GROWTH OF AN INTERMETALLIC LAYER UNDER A SINUSOIDAL TEMPERATURE CYCLE
Problems with full solutions

Conventions and premises

A planar intermetallic layer of thickness x(t) grows between Cu and Sn, starting from x0 > 0 at t = 0. The joint stays solid, and its temperature is uniform at each instant. T is the absolute temperature, R the gas constant and Q > 0 the molar activation energy. The parabolic constant k is defined by dx/dt = k/x. At constant temperature this convention gives x² − x0² = 2kt, with the factor 2.

The temperature cycle is T(t) = T0 + a sin(ωt), with 0 < a < T0 and period τ = 2π/ω. The following abbreviations are used throughout:

θ = ωt,  s = sin θ,  ε = a/T0,  z = Qa/(R T0²).

Angle brackets denote the mean over one cycle: ⟨f⟩ = (1/2π) ∫ f dθ, taken from θ = 0 to 2π.

PROBLEM 1. Growth law for a varying temperature

One species diffuses through the layer and reacts at the far interface. Its concentration difference Δc across the layer is fixed, and the flux is quasi-steady. Each atom delivered adds a volume v to the layer. The diffusion coefficient is D = D0 exp(−Q/(RT)), independent of concentration, while D0, v and Δc do not depend on temperature.

(a) Show that dx/dt = k/x with an Arrhenius constant k.
(b) Find x(t) for an arbitrary temperature history.

Solution 1

(a) A quasi-steady flux has the same value everywhere in the layer, so the concentration profile is linear. Fick's first law gives the flux magnitude J = D Δc/x. In a time dt, J dt atoms arrive per unit area, and they add the thickness vJ dt. Hence

dx/dt = vJ = v D Δc/x = k/x,  k(T) = k0 exp(−Q/(RT)),  k0 = v D0 Δc.

(b) Multiplication by x separates the variables: x dx = k(T(t)) dt. Integration from 0 to t gives

x² − x0² = 2 ∫₀ᵗ k(T(t′)) dt′.

The temperature history enters through the time integral of k alone. Two histories with the same integral therefore give the same final thickness, whatever the order of their hot and cold parts.

PROBLEM 2. The rate constant during the cycle

(a) Express k(T)/k(T0) through z, ε and s without approximation.
(b) Compare it with exp(zs), and state when the two agree.

Solution 2

(a) The Arrhenius law gives

ln[k(T)/k(T0)] = (Q/R)(1/T0 − 1/T) = (Q/R) · as/[T0(T0 + as)].

Taking T0 out of the last bracket yields

k(T)/k(T0) = exp[zs/(1 + εs)].

(b) Division separates the linear part of the exponent:

zs/(1 + εs) = zs − zε s²/(1 + εs).

Since s² ≤ 1 and 1 + εs ≥ 1 − ε > 0, the subtracted term lies between 0 and

δ = zε/(1 − ε) = Qa²/[R T0²(T0 − a)].

It follows that

e^(−δ) exp(zs) ≤ k(T)/k(T0) ≤ exp(zs).

The replacement of k(T)/k(T0) by exp(zs) is therefore justified when δ ≪ 1. The condition a ≪ T0 does not suffice by itself, because δ = (Q/(RT0)) ε²/(1 − ε) also contains the factor Q/(RT0). For a fixed small ε, a sufficiently large Q makes δ large.

PROBLEM 3. The cycle mean of exp(z sin θ)

Show that ⟨exp(z sin θ)⟩ = I0(z), where I0 is the modified Bessel function of the first kind and order zero, with the series I0(z) = Σ (z/2)^(2m)/(m!)², m = 0, 1, 2, …

Solution 3

The exponential series in z sin θ converges uniformly in θ, since |z sin θ| ≤ z. It may be averaged term by term:

⟨exp(z sin θ)⟩ = Σ (zⁿ/n!) ⟨sinⁿ θ⟩, n = 0, 1, 2, …

A shift of θ by π reverses the sign of sin θ, so the means of the odd powers vanish.

For the even powers, let W_m = ⟨sin^(2m) θ⟩, with W_0 = 1. For m ≥ 1, integration by parts over a full period has no boundary term and gives

W_m = (2m − 1) ⟨sin^(2m−2) θ cos² θ⟩ = (2m − 1)(W_(m−1) − W_m).

Solved for W_m, this is the recurrence W_m = [(2m − 1)/(2m)] W_(m−1). Repeated use leads to

W_m = [1 · 3 · 5 ··· (2m − 1)]/[2 · 4 · 6 ··· (2m)] = (2m)!/[4^m (m!)²].

The factor (2m)! cancels in the series:

⟨exp(z sin θ)⟩ = Σ z^(2m)/[4^m (m!)²] = I0(z).

All terms are positive for z > 0 and the first equals 1, so I0(z) > 1.

PROBLEM 4. Growth over many cycles

(a) Use k = k(T0) exp(zs) to find the thickness after n whole cycles.
(b) Bound the error made when the same formula is used at a time t that is not a whole number of periods.
(c) Bound the effect of the replacement made in Problem 2.

Solution 4

(a) One cycle contributes τ k(T0) I0(z) to the integral of k. With t = nτ, Problem 1 gives

x² − x0² = 2 k(T0) I0[Qa/(R T0²)] t.

The frequency does not appear separately. The starting phase has no effect either, because the mean of a periodic function over a whole period is independent of where the period begins.

(b) Let t = nτ + r with 0 ≤ r < τ and t > 0. The n whole cycles are accounted for by part (a). What remains is the difference

Δ = ∫₀ʳ exp(z sin ωt′) dt′ − I0(z) r.

The integrand is positive, so the first term lies between 0 and its full-cycle value I0(z)τ. The second product, I0(z) r, lies in the same interval. Hence |Δ| ≤ I0(z)τ. Relative to I0(z)t, the error in x² − x0² is at most τ/t, which tends to zero as the number of cycles grows.

(c) Define the growth factor of the full Arrhenius law as

F = ⟨k(T)⟩/k(T0) = ⟨exp[zs/(1 + εs)]⟩.

Averaging the inequality of Problem 2 gives

e^(−δ) I0(z) ≤ F ≤ I0(z).

After whole cycles, the Bessel formula is thus an upper bound on x² − x0², and it approaches the full result as δ → 0.

PROBLEM 5. Correction for the curvature of 1/T

(a) Find F to first order in ε at fixed z.
(b) Find F to second order in the amplitude a, and deduce when cycling about T0 speeds up growth.

Solution 5

(a) The derivative of exp[zs/(1 + εs)] with respect to ε, taken at ε = 0, is −z s² exp(zs). Therefore

F ≈ I0(z) − εz ⟨s² exp(zs)⟩.

Differentiating the result of Problem 3 twice with respect to z gives ⟨s² exp(zs)⟩ = I0″(z). The modified Bessel equation of order zero is zI0″ + I0′ − zI0 = 0, and I0′ = I1. Hence I0″ = I0 − I1/z, and

F ≈ I0(z) − ε[z I0(z) − I1(z)].

(b) Both z and ε are proportional to a. Up to second order in a,

exp[zs/(1 + εs)] ≈ 1 + zs + (z²/2 − zε)s².

With ⟨s⟩ = 0 and ⟨s²⟩ = 1/2, and with ε/z = RT0/Q, the mean becomes

F ≈ 1 + z²/4 − zε/2 = 1 + (z²/4)(1 − 2RT0/Q).

At small amplitude, cycling speeds up growth if Q > 2RT0 and slows it down if Q < 2RT0. The Bessel formula gives the excess z²/4 at this order. Its excess over 1 is therefore correct in the limit of small amplitude when Q ≫ 2RT0. This requirement is separate from δ ≪ 1, which controls the error of the whole factor F.

PROBLEM 6. Equivalent constant temperature

Find the constant temperature T* that produces the same growth as the cycle over whole periods. Show that T* < T0 + a.

Solution 6

Equal growth in equal time requires k(T*) = F k(T0). The logarithm of this condition is

(Q/R)(1/T0 − 1/T*) = ln F,

and its solution is

T* = T0/[1 − (RT0/Q) ln F].

The exponent zs/(1 + εs) has the derivative z/(1 + εs)² > 0 with respect to s. It is largest at s = 1, where T = T0 + a. The mean of a non-constant continuous function lies below its maximum, so F k(T0) < k(T0 + a). Since k increases with T, T* < T0 + a follows. In the same way, T* > T0 holds when F > 1.

PROBLEM 7. Application to a Cu–Sn joint

A model Cu–Sn joint is cycled with amplitude a = 25 K about T0 = 373 K. The period is 3600 s, and the joint passes through 1000 whole cycles. The initial layer thickness is x0 = 1000 nm. The activation energy is assumed to be Q = 60 kJ/mol, and the parabolic constant at the mean temperature is assumed to be k(T0) = 10⁻¹⁹ m²/s.

(a) Calculate z and I0(z), and bound the error of the Bessel formula.
(b) Calculate the final thickness from the Bessel formula, and compare it with growth at constant T0.
(c) Repeat the calculation with the full Arrhenius law, and find T*.

Solution 7

(a) The two dimensionless parameters are

ε = a/T0 = 0.0670,
z = Qa/(R T0²) = 1.297.

The Bessel series gives

I0(z) = 1 + (z/2)² + (z/2)⁴/(2!)² + (z/2)⁶/(3!)² + …
= 1 + 0.4204 + 0.0442 + 0.0021 + …
= 1.467.

The error parameter is δ = zε/(1 − ε) = 0.0932. By Problem 4, F lies between e^(−δ) I0(z) = 1.336 and I0(z) = 1.467.

(b) The total time is t = 3.60 × 10⁶ s. At constant T0, the increase in x² would be

2 k(T0) t = 7.20 × 10⁵ nm².

The Bessel formula multiplies this increase by I0(z):

x² − x0² = 2 k(T0) I0(z) t = 1.06 × 10⁶ nm².

The final thicknesses are

constant T0:  x = 1311 nm,
Bessel formula:  x = 1434 nm.

The time is a whole number of periods, so there is no error from an unfinished cycle.

(c) Numerical integration of the full Arrhenius factor over one cycle gives F = 1.398. The first-order formula of Problem 5 gives 1.392, which is closer to F than I0(z) is. With F in place of I0(z), the final thickness is

x = √[x0² + 2 k(T0) F t] = 1417 nm.

The Bessel formula overestimates the increase in x² by 4.9 % and the final thickness by 1.2 %.

The Bessel formula rises further and further above the full Arrhenius mean F as the amplitude a grows, while the first-order formula falls below F but stays closer to it. The three growth factors are plotted against a for fixed T0 = 373 K and Q = 60 kJ/mol, and the vertical line marks the amplitude of the model joint, a = 25 K.

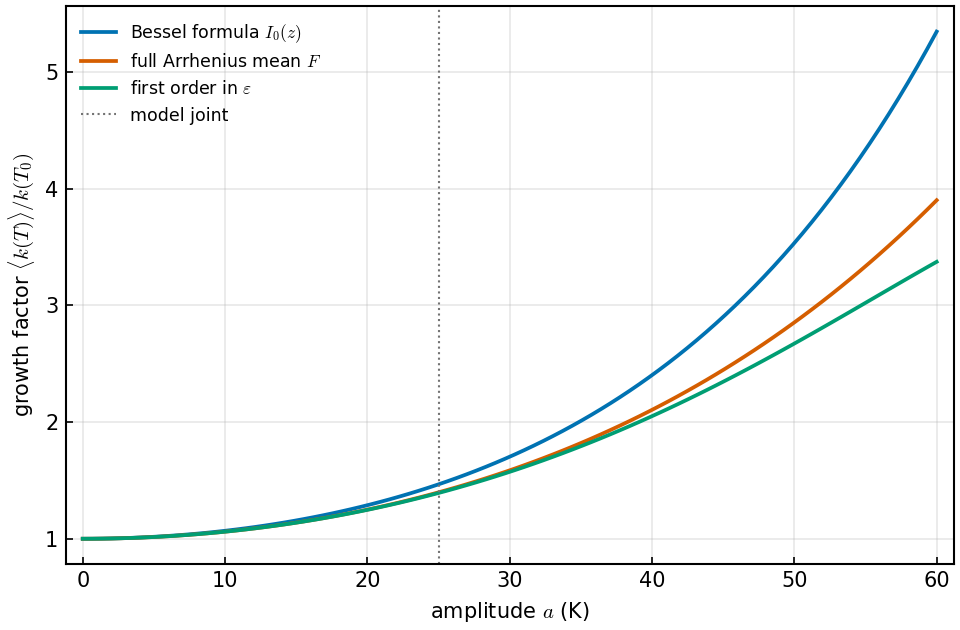

The equivalent constant temperature from Problem 6 is T* = 379.6 K. It lies above the mean temperature T0 and below the peak temperature T0 + a = 398 K.

Final answer: for this model joint, x² − x0² = 2 k(T0) I0(z) t with I0(z) = 1.467 gives a layer of 1434 nm. The full Arrhenius mean gives 1417 nm. Both values rest on the assumed Q and k(T0), on quasi-steady growth in a solid joint, and on whole cycles.